Dear colleague,

The two etch rates of your trench follow from the changing lengths of its facets. Take a long trench along $[1\bar10]$ in n+ Si, etched by bromine atoms. In cross-section the cavity is convex near its bottom: a (001) floor lies between two lower {111} walls, and each of these meets an upper {111} wall under the mask. I assume constant normal rates, $V_{100}$ for the floor and one common $V_{111}$ for all four walls, with no other facets forming.

These readings are made for this exercise and rounded to tens of nanometres. Wall length is measured along the slope.

| Time (s) | Floor $F$ (nm) | Each lower wall $W$ (nm) |
|---|---|---|
| 0 | 1200 | 400 |
| 120 | 500 | 1130 |

Each length has an independent standard error $\sigma=$ 10 nm, rounding included; the times are taken as exact.

**Facet length.** Let normals point from cavity to solid, and let facet $i$ lie on $\mathbf n_i\cdot\mathbf r=h_i$, with $\dot h_i=V_i>0$. The normals of facets 1 and 3 are turned from $\mathbf n_2$ to opposite sides by $a$ and $b$, both between 0 and $\pi$. Intersecting their lines with facet 2 gives its length,

$$L=\frac{h_1-h_2\cos a}{\sin a}+\frac{h_3-h_2\cos b}{\sin b},$$

so that

$$\dot L=\frac{V_1-V_2\cos a}{\sin a}+\frac{V_3-V_2\cos b}{\sin b}.$$

The facet expands if and only if $\dot L>0$. If neither neighbour is slower, then $\dot L\ge V_2[\tan(a/2)+\tan(b/2)]>0$.

**Inversion.** The floor and lower-wall normals enclose $\theta$ with $\cos\theta=1/\sqrt3$; the lower- and upper-wall normals enclose $\varphi$ with $\cos\varphi=1/3$. Hence

$$f\equiv\dot F=\sqrt6\,V_{111}-\sqrt2\,V_{100},\qquad w\equiv\dot W=\sqrt{3/2}\,V_{100}.$$

In $w$ the two $V_{111}$ terms cancel. Solving,

$$V_{100}=\sqrt{\tfrac23}\,w,\qquad V_{111}=\frac{f}{\sqrt6}+\frac{\sqrt2}{3}w,\qquad r\equiv\frac{V_{111}}{V_{100}}=\frac1{\sqrt3}+\frac{f}{2w}.$$

Your readings give $f=$ −5.83 nm/s and $w=$ 6.08 nm/s.

**Errors.** Each slope is a difference of two lengths divided by the interval $\tau$, so $f$ and $w$ have independent errors $s=\sqrt2\,\sigma/\tau$. The linear inversion gives

$$\sigma_{100}=\sqrt{\tfrac23}\,s,\qquad \sigma_{111}=\sqrt{\tfrac16+\tfrac29}\,s=\sqrt{\tfrac7{18}}\,s.$$

The shared $w$ correlates the two rates, with coefficient $2/\sqrt7$. For the ratio, differentiate $r(f,w)$ directly; to first order

$$\sigma_r=\frac{s}{2w}\sqrt{1+\frac{f^2}{w^2}}.$$

The inferred parameters are

- $V_{100}=$ 4.97 ± 0.10 nm/s
- $V_{111}=$ 0.49 ± 0.07 nm/s
- $r=$ 0.098 ± 0.013

The relative error is larger for $V_{111}$, which is a small difference of two larger terms.

**Consequence.** The floor shrinks when $r<1/\sqrt3=$ 0.577, and your $r$ lies below this by more than three standard errors. At unchanged rates the floor vanishes a time $t_v=\tau F_1/(F_0-F_1)$ after the second reading, where $F_0$ and $F_1$ are the two floor readings. Differentiating with respect to both gives

$$\sigma_{t_v}=\frac{\tau\sigma\sqrt{F_0^2+F_1^2}}{(F_0-F_1)^2},$$

hence $t_v=$ 85.7 ± 3.2 s. The lower walls then meet. All their neighbours move at $V_{111}$, so they keep expanding: the slow planes have taken over the bottom of the cavity.

Compared with the first reading, the floor is deeper and narrower at the second, and at $t_v$ after that only the sloping wall remains. The curves show one half of the symmetric cross-section near the bottom, from the centre outwards, for your floor readings and a constant $V_{100}=$ 4.97 nm/s; the upper walls lie outside the plotted range.

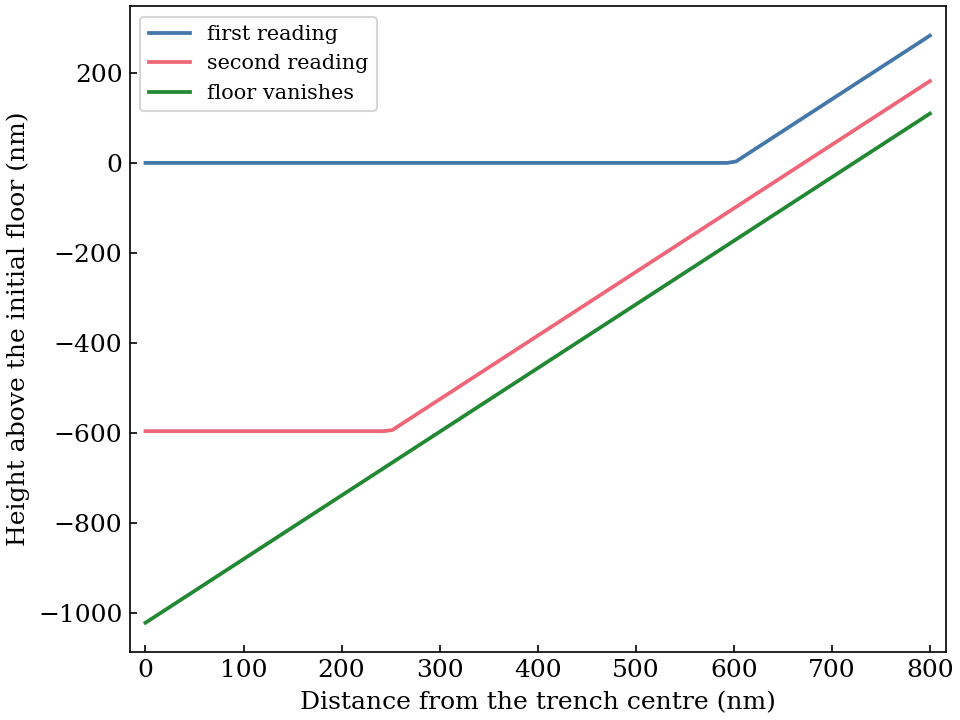

